# Kinetic-energy integral between two s Gaussians: is a negative value possible?

**Question**

I am working out one-electron integrals for a model of two neighbouring silicon atoms in a transistor channel. Each atom carries two valence s primitives, a tighter one with an assumed exponent of 0.25 bohr⁻² and a more diffuse one with an assumed exponent of 0.10 bohr⁻². The assumed separation of the nuclei is 4.4 bohr. For the kinetic-energy integral I have the formula

$$\langle s_A|-\tfrac12\nabla^2|s_B\rangle=\mu\,(3-2\mu R_{AB}^2)\,S_{AB},\qquad \mu=\frac{ab}{a+b}.$$

Between the two tighter primitives it gives a negative number. Kinetic energy should be positive, so I suspect a wrong sign or factor. Also, the Laplacian acts on $s_B$ alone, yet the formula is symmetric in $a$ and $b$. Could someone derive it in two independent ways, and say what each way assumes?

---

**Answer**

The formula is right, and so is the negative number. An off-diagonal matrix element is not an expectation value, so positivity of the kinetic energy does not fix its sign. Below are a derivation in position space, a derivation in momentum space, the explanation of the sign with your numbers, and the assumptions of each route.

## Conventions

I use Hartree atomic units: lengths in bohr, exponents in bohr⁻², energies in hartree. The primitives are

$$s_A(\mathbf r)=e^{-a|\mathbf r-\mathbf A|^2},\qquad s_B(\mathbf r)=e^{-b|\mathbf r-\mathbf B|^2},$$

with real $a,b>0$. They are not normalised at this stage. Further,

$$p=a+b,\quad \mu=\frac{ab}{p},\quad \mathbf R=\mathbf A-\mathbf B,\quad R=|\mathbf R|=R_{AB},$$

$$S=\int s_A s_B\,d^3r,\qquad T=\int s_A\left(-\tfrac12\nabla^2 s_B\right)d^3r.$$

Normalising the primitives multiplies $S$ and $T$ by the same constant. The relation between them therefore holds for normalised and unnormalised functions alike.

Both routes use the one-dimensional integral

$$\int_{-\infty}^{\infty}e^{-\alpha x^2}dx=\sqrt{\frac{\pi}{\alpha}},\qquad \alpha>0.$$

## Route 1: position space

The plan is to apply the Laplacian, merge the two Gaussians into one, and take a second moment.

**Step 1: the Laplacian.** The gradient of the right-hand function is

$$\nabla s_B=-2b(\mathbf r-\mathbf B)\,s_B.$$

Taking the divergence, with $\nabla\cdot(\mathbf r-\mathbf B)=3$, gives

$$\nabla^2 s_B=\left(4b^2|\mathbf r-\mathbf B|^2-6b\right)s_B,$$

and hence

$$-\tfrac12\nabla^2 s_B=\left(3b-2b^2|\mathbf r-\mathbf B|^2\right)s_B.$$

So $T$ is an overlap integral plus a second moment about $\mathbf B$:

$$T=3b\,S-2b^2\int|\mathbf r-\mathbf B|^2 s_As_B\,d^3r.$$

**Step 2: the product of the Gaussians.** Let $\mathbf P=(a\mathbf A+b\mathbf B)/p$. Expanding the exponent and completing the square gives

$$a|\mathbf r-\mathbf A|^2+b|\mathbf r-\mathbf B|^2=p|\mathbf r-\mathbf P|^2+aA^2+bB^2-\frac{|a\mathbf A+b\mathbf B|^2}{p}.$$

Over the common denominator $p$, the terms free of $\mathbf r$ become

$$\frac{ab\,(A^2+B^2-2\mathbf A\cdot\mathbf B)}{p}=\mu R^2.$$

The product is therefore a single Gaussian centred at $\mathbf P$:

$$s_As_B=e^{-\mu R^2}e^{-p|\mathbf r-\mathbf P|^2}.$$

Three one-dimensional integrals then give the overlap

$$S=\left(\frac{\pi}{p}\right)^{3/2}e^{-\mu R^2}.$$

**Step 3: the second moment.** Write $\mathbf r-\mathbf B=\mathbf u+\mathbf d$ with $\mathbf u=\mathbf r-\mathbf P$ and

$$\mathbf d=\mathbf P-\mathbf B=\frac{a\mathbf A+b\mathbf B-(a+b)\mathbf B}{p}=\frac{a}{p}\mathbf R.$$

Then $|\mathbf r-\mathbf B|^2=u^2+2\mathbf u\cdot\mathbf d+d^2$. The middle term is odd in $\mathbf u$ and integrates to zero. For the first term, differentiate the one-dimensional integral with respect to $\alpha$ and change the sign:

$$\int_{-\infty}^{\infty}x^2e^{-\alpha x^2}dx=\frac{1}{2\alpha}\sqrt{\frac{\pi}{\alpha}}.$$

Each Cartesian component of $\mathbf u$ thus has the mean square $1/(2p)$, and the three together have $3/(2p)$. This gives

$$\int|\mathbf r-\mathbf B|^2s_As_B\,d^3r=\left(\frac{3}{2p}+\frac{a^2R^2}{p^2}\right)S.$$

**Step 4: assembly.** Inserting the moment into the expression of step 1,

$$T=\left[3b-\frac{3b^2}{p}-\frac{2a^2b^2R^2}{p^2}\right]S.$$

The first two terms combine as

$$3b-\frac{3b^2}{p}=\frac{3b(p-b)}{p}=\frac{3ab}{p}=3\mu,$$

and the last term is $-2\mu^2R^2$. Therefore

$$\boxed{T=\mu\,(3-2\mu R^2)\,S}$$

This also answers your point about symmetry. The lone $b$ from the Laplacian is reduced by the spread of the product Gaussian, and what remains is the symmetric combination $\mu$.

## Route 2: momentum space

Here the Laplacian becomes multiplication by a number, and the two centres enter through a phase. Neither the product centre $\mathbf P$ nor a moment in position space appears.

**Step 1: the transform of a Gaussian.** I use the symmetric convention

$$\tilde f(\mathbf k)=(2\pi)^{-3/2}\int e^{-i\mathbf k\cdot\mathbf r}f(\mathbf r)\,d^3r.$$

In one dimension, define

$$F(q)=\int_{-\infty}^{\infty}e^{-\alpha x^2}\cos(qx)\,dx.$$

Differentiating with respect to $q$ and integrating by parts gives

$$F'(q)=-\int_{-\infty}^{\infty}x\,e^{-\alpha x^2}\sin(qx)\,dx=-\frac{q}{2\alpha}F(q).$$

With $F(0)=\sqrt{\pi/\alpha}$ the solution is

$$F(q)=\sqrt{\frac{\pi}{\alpha}}\;e^{-q^2/(4\alpha)}.$$

The sine part of the transform vanishes because its integrand is odd. Multiplying three such factors, and shifting the origin to the centre of each function, yields

$$\tilde s_A=(2a)^{-3/2}e^{-k^2/(4a)}e^{-i\mathbf k\cdot\mathbf A},\qquad \tilde s_B=(2b)^{-3/2}e^{-k^2/(4b)}e^{-i\mathbf k\cdot\mathbf B}.$$

**Step 2: the operator.** Two integrations by parts turn $-\tfrac12\nabla^2s_B$ into $\tfrac12k^2\tilde s_B$. The boundary terms vanish because $s_B$ and its gradient decay as Gaussians. Plancherel's theorem, $\int f^*g\,d^3r=\int\tilde f^*\tilde g\,d^3k$, then gives

$$T=(4ab)^{-3/2}\int\frac{k^2}{2}\,e^{-k^2/(4\mu)}\,e^{i\mathbf k\cdot\mathbf R}\,d^3k,$$

where I used

$$\frac1{4a}+\frac1{4b}=\frac{a+b}{4ab}=\frac1{4\mu}.$$

The overlap is the same integral without the factor $k^2/2$. The symmetry in $a$ and $b$ is visible before any integral is done: exchanging the two functions replaces $\mathbf R$ by $-\mathbf R$, and the substitution $\mathbf k\to-\mathbf k$ restores the integral.

**Step 3: one generating integral.** For $t>0$ define

$$J(t)=\int e^{-tk^2}e^{i\mathbf k\cdot\mathbf R}\,d^3k.$$

It factorises into three integrals of the type $F$, with $\alpha=t$ and $q$ equal to a component of $\mathbf R$. Hence

$$J(t)=\left(\frac{\pi}{t}\right)^{3/2}e^{-R^2/(4t)}.$$

Each derivative $-d/dt$ brings down a factor $k^2$ under the integral. With $t=1/(4\mu)$ inserted after differentiation,

$$S=(4ab)^{-3/2}J(t),\qquad T=-\tfrac12(4ab)^{-3/2}J'(t).$$

**Step 4: the ratio.** The prefactors cancel in $T/S$, which leaves a logarithmic derivative:

$$\frac{T}{S}=-\frac12\frac{d\ln J}{dt}=-\frac12\left(-\frac{3}{2t}+\frac{R^2}{4t^2}\right)=\frac{3}{4t}-\frac{R^2}{8t^2}.$$

At $t=1/(4\mu)$ the first term is $3\mu$ and the second is $2\mu^2R^2$. So

$$\boxed{T=\mu\,(3-2\mu R^2)\,S}$$

as before. The overlap itself follows too:

$$S=\left(\frac{4\pi\mu}{4ab}\right)^{3/2}e^{-\mu R^2}=\left(\frac{\pi}{p}\right)^{3/2}e^{-\mu R^2},$$

in agreement with route 1.

## Where the negative sign comes from

**The diagonal element.** For a function with itself, $R=0$ and $b=a$, so $\mu=a/2$. If the function is normalised, $S=1$ and

$$T_{AA}=\frac{3a}{2}>0.$$

**The sign change.** Since $\mu$ and $S$ are positive, $T$ has the sign of $3-2\mu R^2$. It is positive at short distance, vanishes at

$$R_0=\sqrt{\frac{3}{2\mu}},$$

and is negative beyond.

There is a reason why both signs must occur. The function $s_B$ depends on $\mathbf r-\mathbf B$, so its Laplacian with respect to $\mathbf r$ equals its Laplacian with respect to $\mathbf B$. The latter can be taken outside the integral:

$$T=-\tfrac12\nabla_{\mathbf R}^2S(\mathbf R).$$

Integrate this over all displacements $\mathbf R$. By the divergence theorem the result is a flux of $\nabla_{\mathbf R}S$ through a distant sphere, which tends to zero because $S$ is a Gaussian. A continuous function that is positive at $R=0$ and integrates to zero must be negative somewhere.

**Your numbers.** With the normalisation factors $(2a/\pi)^{3/4}$ and $(2b/\pi)^{3/4}$ the overlap becomes

$$\bar S=\left(\frac{2\sqrt{ab}}{a+b}\right)^{3/2}e^{-\mu R^2},$$

and $\bar T=\mu(3-2\mu R^2)\bar S$. At your assumed separation of 4.4 bohr the model gives:

| Pair of primitives | $\mu$ / bohr⁻² | $R_0$ / bohr | $\bar S$ | $\bar T$ / hartree |
|---|---|---|---|---|
| tight–tight | 0.125 | 3.46 | 0.0889 | −0.0205 |
| tight–diffuse | 0.0714 | 4.58 | 0.215 | 0.00361 |
| diffuse–diffuse | 0.0500 | 5.48 | 0.380 | 0.0202 |

The tight–tight pair lies beyond its $R_0$ and has a negative element. The other two pairs lie inside theirs and have positive elements. These are results of the model with your assumed exponents and distance.

Each element changes from positive to negative as the nuclei move apart, and the tighter the pair, the shorter the distance at which this happens. The curves show $\bar T$ against the separation $R$ for the three pairs, with the exponents held at 0.25 and 0.10 bohr⁻². At the vertical line, your separation of 4.4 bohr, only the tight–tight curve is below zero.

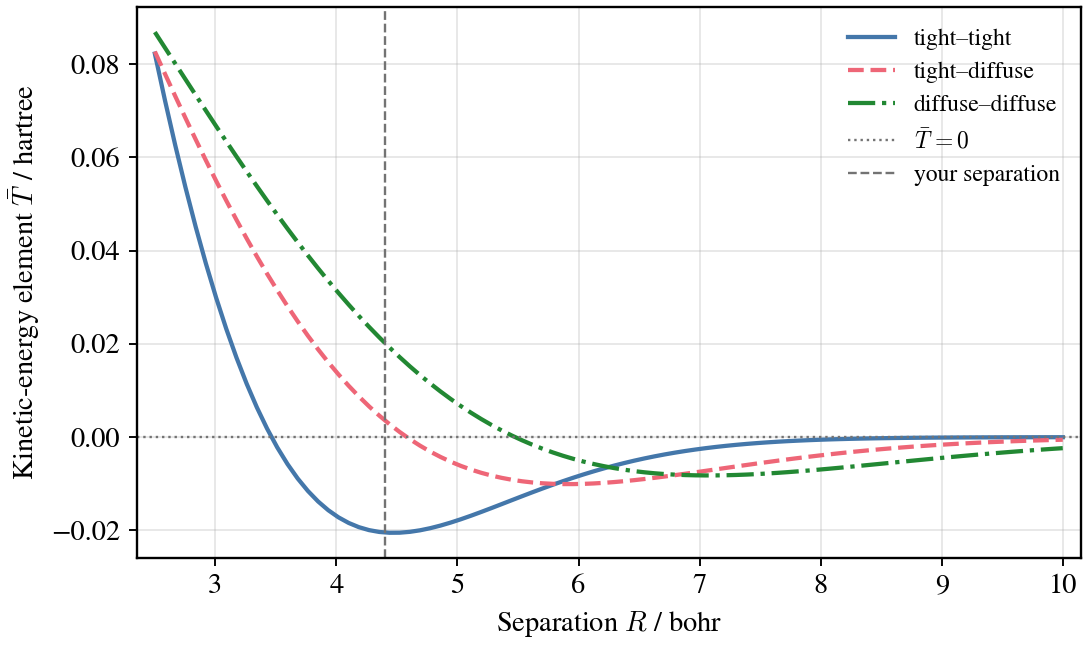

**Positivity is intact.** For any real, nonzero combination $\varphi=c_As_A+c_Bs_B$ of two distinct primitives, one integration by parts gives

$$\int\varphi\left(-\tfrac12\nabla^2\varphi\right)d^3r=\tfrac12\int|\nabla\varphi|^2d^3r>0.$$

This is the quantity that has to be positive. For two normalised primitives of equal exponent $a$ at $R>0$, the off-diagonal element is

$$\bar T=\left(\frac{3a}{2}-\frac{a^2R^2}{2}\right)\bar S.$$

The normalised in-phase and out-of-phase combinations then have the kinetic energies

$$E_\pm=\frac{T_{AA}\pm\bar T}{1\pm\bar S}=\frac{3a}{2}\mp\frac{a^2R^2}{2}\,\frac{\bar S}{1\pm\bar S}.$$

The in-phase combination lies below the single-centre value $3a/2$ and the out-of-phase one above it, whichever sign $\bar T$ has. For your tight pair the single-centre value is 0.375 hartree. The in-phase combination has 0.326 hartree and the out-of-phase one 0.434 hartree. Both are positive, although the off-diagonal element is negative.

## What each route assumes

**Shared premises**

- The operator is $-\tfrac12\nabla^2$ in Hartree atomic units, acting in unbounded three-dimensional space.
- Both functions are spherical s Gaussians with real, positive exponents and fixed centres.
- The one-dimensional Gaussian integral is known.
- No potential enters. The silicon atoms are represented by the exponents and the separation alone.

**Route 1**

- The function $s_B$ can be differentiated twice at every point, so that the Laplacian may be applied directly.
- The product of two Gaussians is again a Gaussian. This step relies on both exponents being quadratic in $\mathbf r$.
- The zeroth and second moments of the product converge, which $p>0$ guarantees.
- Hermiticity of the operator is not assumed. The Laplacian acts on $s_B$ throughout, and the symmetry in $a$ and $b$ emerges from the algebra.

**Route 2**

- Both $s_A$ and $\nabla^2s_B$ are square-integrable, as Plancherel's theorem requires.
- The function $s_B$ and its gradient vanish at infinity, so that $-\nabla^2$ becomes $k^2$ without boundary terms.
- The derivative with respect to $t$ may be taken under the integral. For $t\ge t_0>0$ the differentiated integrand is bounded in magnitude by $k^2e^{-t_0k^2}$, which is integrable, so the step is allowed.
- The product rule for Gaussians in position space is not used. The combination $\mu$ arises from adding the inverse exponents, $1/\mu=1/a+1/b$.